# How the critical diameter of a germanium nanowire responds to growth conditions

In vapour-liquid-solid growth, germane decomposes on a gold-germanium droplet, the germanium dissolves, and it crystallises under the droplet as a wire. Each atom added to the wire lowers the bulk free energy but also creates side wall. Below a critical diameter $d_c$ the side wall costs more than the bulk returns, and the wire cannot lengthen steadily.

## The question

Wires grow at a temperature $T$ of 600 K and a germane partial pressure $p$ of 100 Pa. In which direction, and by how much, does $d_c$ move under each of these changes, made one at a time?

1. The germane pressure is doubled, or halved.
2. The temperature is raised by 30 K at fixed germane pressure.
3. The side-wall energy is lowered by 20 %.
4. The cross-section is a regular hexagon instead of a circle.
5. Atoms pass between droplet and crystal 10 times faster.

For each change we first predict the sign and size by reasoning and then calculate them. A prime marks a value after the change.

## Premises

The results hold for the following model.

- The wire is a long, incompressible cylinder of diameter $d$ with volume $V$ per atom. Its side wall has a free energy $s$ per area, independent of $d$.
- Growth is steady. The droplet keeps its gold, its composition and its shape and moves along with the tip, so the free energy of the tip does not change as the wire lengthens.
- Germanium enters the wire through the droplet. Nothing deposits on the side wall.
- Droplet and wire have the same temperature. $V$ and $s$ do not depend on $p$ or $T$ unless a change says so.
- Driving forces are free energies per atom and count as positive when they favour growth. $\Delta\mu_0$ is the chemical potential of the germanium supply minus that of the bulk crystal, and $k_B$ is the Boltzmann constant.

## The threshold

A length $L$ of wire contains $N=\pi (d/2)^2L/V$ atoms and has a side-wall area $\pi dL=4NV/d$. Building it from the supply changes the free energy by

$$G=-N\,\Delta\mu_0+\pi dLs=-N\left(\Delta\mu_0-\frac{4Vs}{d}\right).$$

The driving force for lengthening is $\Delta\mu=-\partial G/\partial N$ at fixed $d$:

$$\Delta\mu=\Delta\mu_0-\frac{4Vs}{d}. \tag{1}$$

The surface term in equation (1) belongs to lengthening at fixed diameter. Thickening at fixed length creates half as much area per atom and would cost $2Vs/d$, but the premises exclude that process.

Steady growth needs $\Delta\mu>0$. For $\Delta\mu_0>0$ this means $d>d_c$, with

$$d_c=\frac{4Vs}{\Delta\mu_0}. \tag{2}$$

For $\Delta\mu_0\le 0$, equation (1) is negative at every diameter and no wire grows.

## From germane pressure to driving force

To use equation (2) we need $\Delta\mu_0$ as a function of $p$ and $T$. Let $a$ be the activity of germanium in the droplet, referred to the bulk crystal, so that its chemical potential lies $k_BT\ln a$ above the bulk value. By equation (1), the droplet is in equilibrium with a wire of diameter $d$ at the activity

$$a_d=\exp(\ell/d),\qquad \ell=\frac{4Vs}{k_BT}. \tag{3}$$

We assume three rate laws, each counted in atoms per time and per cross-sectional area of the wire, with coefficients independent of $d$:

- Germane decomposes irreversibly and feeds the droplet at the rate $k_dp$.
- Germanium leaves the droplet by routes other than the wire at the rate $k_la$.
- Germanium crystallises at the net rate $j=k_c(a-a_d)$, which vanishes at equilibrium with the wire.

If no atoms go into the wire, the first two rates balance at the activity

$$S=\frac{k_dp}{k_l}.$$

This is the supersaturation that the gas can maintain in the droplet, and it defines the chemical potential of the supply:

$$\Delta\mu_0=k_BT\ln S,\qquad d_c=\frac{\ell}{\ln S}. \tag{4}$$

With a wire attached, the steady balance is $k_l(S-a)=k_c(a-a_d)$. Its solution is $a=(k_lS+k_ca_d)/(k_l+k_c)$, and the wire lengthens at the speed

$$v=Vj=V\,\frac{k_lk_c}{k_l+k_c}\,(S-a_d). \tag{5}$$

Equations (1), (3) and (4) give $S-a_d=S\,[1-\exp(-\Delta\mu/k_BT)]$. The speed therefore has the sign of $\Delta\mu$ and passes through zero at $d=d_c$. The rate balance and the free-energy argument give the same threshold.

For the temperature dependence we take $k_d$ and $k_l$ to follow Arrhenius laws with constant prefactors and activation energies $E_d$ and $E_l$. At fixed pressure,

$$S\propto\exp\!\left(\frac{E}{k_BT}\right),\qquad E=E_l-E_d. \tag{6}$$

## The reference state

The following parameters are assumed. Every diameter and speed ratio on this page is thus a result for the model, and none is a measured property of germanium or gold.

| Assumed parameter | Value |
|---|---|
| Atomic volume $V$ | 0.023 nm³ |
| Side-wall energy $s$ | 1 J/m² |
| Supersaturation $S$ at 600 K and 100 Pa | 10 |
| Difference of activation energies $E$ | 0.5 eV |
| Ratio $k_c/k_l$ | 1 |

They give $k_BT=$ 51.7 meV, $\Delta\mu_0=$ 119 meV and $\ell=$ 11.1 nm. The reference critical diameter is **4.82 nm**.

## A rule for predictions

Taking the logarithm of equation (2) gives, for small changes,

$$\frac{\delta d_c}{d_c}=\frac{\delta V}{V}+\frac{\delta s}{s}-\frac{\delta(\Delta\mu_0)}{\Delta\mu_0}. \tag{7}$$

So ask of each change whether it acts on the surface cost, on the driving force, or on neither. A higher cost raises $d_c$ and a higher driving force lowers it.

Suppose the driving force alone changes, by a finite fraction $y=(\Delta\mu_0'-\Delta\mu_0)/\Delta\mu_0$ with $y>-1$. Then

$$\frac{d_c'-d_c}{d_c}=\frac{1}{1+y}-1=-y+\frac{y^2}{1+y}. \tag{8}$$

The first-order prediction is $-y$, and the remainder is positive for either sign of $y$. The prediction therefore overstates a fall of $d_c$ and understates a rise.

## Change 1: germane pressure

**Reasoning.** More germane feeds the droplet faster while the loss coefficient stays the same. The supersaturation rises, the driving force rises with it, and a thinner wire can pay for its side wall. Hence $d_c$ falls with rising pressure.

The pressure enters through a logarithm. Multiplying it by a factor $f$ adds $k_BT\ln f$ to $\Delta\mu_0$, so that $y=\ln f/\ln S$. A doubling adds 35.8 meV to 119 meV, and a halving takes the same amount away. We predict a fall of 30.1 % for the doubling and a rise of the same size for the halving. By equation (8) the true fall will be smaller and the true rise larger.

**Calculation.** Equation (4) with $S'=fS$ gives

$$d_c'=\frac{\ell}{\ln S+\ln f},\qquad \frac{\partial\ln d_c}{\partial\ln p}=-\frac{1}{\ln S}. \tag{9}$$

At the reference state the logarithmic slope is −0.434. Doubling the pressure gives $d_c'=$ 3.71 nm, a fall of 23.1 %. Halving it gives 6.90 nm, a rise of 43.1 %.

Two further consequences follow from equation (9). To halve $d_c$ one has to double $\ln S$, which takes $f=S$ and hence a pressure of 1000 Pa. In the other direction, $d_c$ diverges as $f$ approaches $1/S$. At 10 Pa and below, no wire of any diameter grows.

## Change 2: temperature

**Reasoning.** Temperature enters $\Delta\mu_0=k_BT\ln S$ twice. The factor $k_BT$ grows by the fraction $\Delta T/T$, which by itself would lower $d_c$. For $E>0$, however, heating speeds up the loss more than the decomposition, and by equation (6) $\ln S$ falls by $E\,\Delta T/(k_BT^2)$ to first order. Adding the two fractional changes gives

$$y=\left(1-\frac{E}{\Delta\mu_0}\right)\frac{\Delta T}{T}. \tag{10}$$

The sign is decided by comparing $E$ with $\Delta\mu_0$. Here $E/\Delta\mu_0=$ 4.20, so the loss of supersaturation wins and $d_c$ rises. With $\Delta T/T=$ 5.0 % we predict a rise of 16.0 %, and by equation (8) the true rise will be larger.

**Calculation.** At $T'=T+\Delta T$, equation (6) gives

$$\ln S'=\ln S+\frac{E}{k_B}\left(\frac{1}{T'}-\frac{1}{T}\right).$$

Multiplying by $k_BT'$,

$$\Delta\mu_0'=E+(\Delta\mu_0-E)\,\frac{T'}{T}. \tag{11}$$

The driving force is linear in temperature, so equation (10) holds for a finite step as well. At 630 K the supersaturation is 6.31 and the driving force is 100 meV. The critical diameter becomes 5.74 nm, a rise of 19.0 %. For $E>\Delta\mu_0$, equation (11) reaches zero at $T^*=TE/(E-\Delta\mu_0)$, here 788 K, where $d_c$ diverges.

The sign of this response rests on the assumed $E$. For $E=\Delta\mu_0$ the critical diameter does not move. For $E=0$ the supersaturation stays fixed, $d_c$ varies as $1/T$, and the same heating lowers it by 4.8 %, to 4.59 nm. A prediction for heating must therefore say whether the pressure or the supersaturation is held fixed.

The rise can be undone with more germane. The pressure factor $f$ that restores the reference $d_c$ satisfies $k_BT'\ln f=\Delta\mu_0-\Delta\mu_0'$, which gives $f=$ 1.42.

**Thermal expansion.** We can also release the premise of constant $V$ while keeping $s$ fixed. The compiled linear expansion coefficient of germanium is $\alpha=$ 5.7 ppm/K (Kaye and Laby Online, NPL), listed for room temperature, and we assume that it applies over this step. Then $V$, and with it $d_c$, grows by the factor $(1+\alpha\,\Delta T)^3$, that is by 0.051 %. This is less than a hundredth of the rise caused by the driving force. The other results on this page keep $V$ constant.

## Change 3: side-wall energy

Suppose that a change in the termination of the side wall lowers $s$ and leaves the rate coefficients of the droplet as they are.

**Reasoning.** The supply is untouched, so $\Delta\mu_0$ stays the same. The cost per atom, $4Vs/d$, depends on $s$ and $d$ through their ratio. A cheaper wall is therefore balanced at a diameter smaller in the same proportion, and we predict a fall of 20.0 %. Since equation (2) is linear in $s$, this prediction has no remainder.

**Calculation.** With $s'=f_ss$ and $f_s=$ 0.8,

$$d_c'=\frac{4Vf_ss}{\Delta\mu_0}=f_s\,d_c,$$

which is 3.86 nm. To obtain the same fall from the gas, equation (9) requires $\ln S+\ln f=(\ln S)/f_s$, or

$$f=S^{\,1/f_s-1}.$$

At the reference state this is a pressure factor of 1.78. The factor increases with $S$: the more supersaturated the droplet already is, the larger the pressure ratio needed to match a given lowering of the wall energy.

## Change 4: hexagonal cross-section

Let the wire be a regular prism with $n$ equal faces, each of energy $s$, and keep $S$ at its reference value. For a cross-section of perimeter $P$ and area $A$, a length $L$ holds $AL/V$ atoms and has a wall area $PL$. Equation (1) becomes

$$\Delta\mu=\Delta\mu_0-Vs\,\frac{P}{A}. \tag{12}$$

We compare wires of equal area, that is of equal numbers of atoms per length, and define the diameter of the prism as $d=2\sqrt{A/\pi}$.

**Reasoning.** By the isoperimetric theorem the circle has the smallest perimeter at a given area. The prism pays more per atom, so its critical diameter is larger.

For the size, let $w$ be the diameter of the inscribed circle and put $\theta=\pi/n$. Then $P=nw\tan\theta$ and $A=\tfrac14nw^2\tan\theta$. The perimeter exceeds that of the circle of equal area by the factor $\sqrt{\tan\theta/\theta}$, whose expansion begins $1+\theta^2/6$. For $n=6$ we predict a rise of 4.6 %.

**Calculation.** The expressions for $P$ and $A$ give $P/A=4/w$. Equation (12) then vanishes at $w=4Vs/\Delta\mu_0$, the critical diameter of the cylinder. Converting $w$ to the equal-area diameter,

$$d_c'=d_c\sqrt{\frac{\tan\theta}{\theta}},\qquad d_c'=d_c\sqrt{\frac{2\sqrt3}{\pi}}\quad\text{for } n=6.$$

The hexagonal wire has $d_c'=$ 5.06 nm, a rise of 5.0 %. Its critical width across opposite faces is $w$, which stays at 4.82 nm. The answer to this change thus depends on which diameter is quoted.

## Change 5: faster crystallisation

**Reasoning.** At the critical diameter the droplet is in equilibrium with the wire, and attachment and detachment cancel. Multiplying $k_c$ by a factor speeds up both alike, so they still cancel. We predict no shift of $d_c$.

Wires above the threshold do grow faster, but by less than the factor applied to $k_c$. Faster crystallisation drains the droplet and brings its activity closer to $a_d$.

**Calculation.** The coefficient $k_c$ appears in neither $S$ nor $a_d$, so the zero of equation (5) stays at 4.82 nm. With $k_c'=f_ck_c$ and $r=k_c/k_l$, the speed at every diameter above $d_c$ changes by the same factor,

$$\frac{v'}{v}=\frac{f_c\,(1+r)}{1+f_c\,r}.$$

For $f_c=$ 10 this is 1.82. As $f_c$ grows without bound it tends to $(1+r)/r$, which is 2.0 here.

The other two coefficients act on $d_c$ through their ratio. A droplet that decomposes germane twice as fast at unchanged $k_l$ has the same threshold as one under doubled pressure. If $k_d$ and $k_l$ double together, $S$ and $d_c$ stay where they were.

## The answers side by side

| Change | Acts on | Predicted shift (%) | Calculated shift (%) | New $d_c$ (nm) |
|---|---|---|---|---|
| Pressure doubled | driving force | -30.1 | -23.1 | 3.71 |
| Pressure halved | driving force | +30.1 | +43.1 | 6.90 |
| Heating by 30 K at fixed $p$ | driving force | +16.0 | +19.0 | 5.74 |
| Lower wall energy | surface cost | -20.0 | -20.0 | 3.86 |
| Hexagon, equal-area diameter | surface cost | +4.6 | +5.0 | 5.06 |
| Faster crystallisation | neither | 0 | 0 | 4.82 |

## What a wire of given diameter does

Take a thin wire of 6 nm and a thick one of 40 nm, each keeping its diameter through the change. Both lie above the reference threshold. Of the changes in the table, halving the pressure is the one that lifts $d_c$ above the thin wire's diameter and ends its growth.

The germane pressure is varied in the plot, which shows $d_c$ at 600 K and $s=$ 1 J/m², its first-order prediction, and $d_c$ after heating by 30 K or after lowering $s$ by 20 %. The prediction touches the reference curve at 100 Pa and lies below it on either side, while heating raises the whole curve and the cheaper wall lowers it. The thin wire grows only where $d_c$ lies below its diameter of 6 nm, which on the reference curve means above 63.7 Pa.

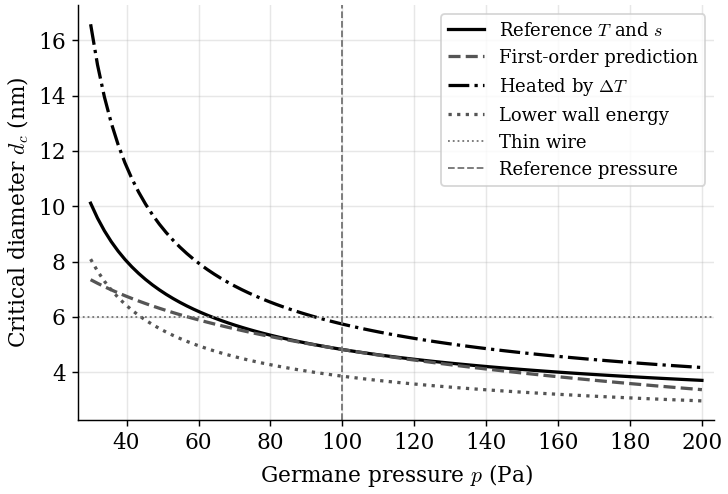

**Reasoning.** The speed is proportional to the difference $S-a_d$. Close to the threshold the two terms nearly cancel, so a given change in either is a large fraction of the difference. The thin wire should respond more strongly than the thick one, both to the pressure and to the wall energy.

**Calculation.** Since $S$ is proportional to $p$, equation (5) gives the pressure sensitivity

$$g=\frac{\partial\ln v}{\partial\ln p}=\frac{S}{S-a_d}=\frac{1}{1-\exp(-\Delta\mu/k_BT)}.$$

It exceeds 1 for every growing wire and diverges as $d$ approaches $d_c$ from above. The speed is linear in $p$, so a finite pressure factor gives $v'/v=1+g\,(f-1)$ as long as this is positive. Growth stops at the pressure $p\,a_d/S$. Lowering the wall energy replaces $a_d$ by $a_d^{f_s}$ and gives $v'/v=(S-a_d^{f_s})/(S-a_d)$.

| Quantity | Thin wire, 6 nm | Thick wire, 40 nm |
|---|---|---|
| Driving force $\Delta\mu$ (meV) | 23.3 | 105 |
| Pressure sensitivity $g$ | 2.75 | 1.15 |
| $v'/v$, pressure doubled | 3.75 | 2.15 |
| $v'/v$, pressure halved | no growth | 0.424 |
| $v'/v$, lower wall energy | 1.54 | 1.01 |
| Pressure at which growth stops (Pa) | 63.7 | 13.2 |

In this model the germane pressure therefore selects wires by diameter: between 13.2 Pa and 63.7 Pa the thick wire lengthens and the thin one does not.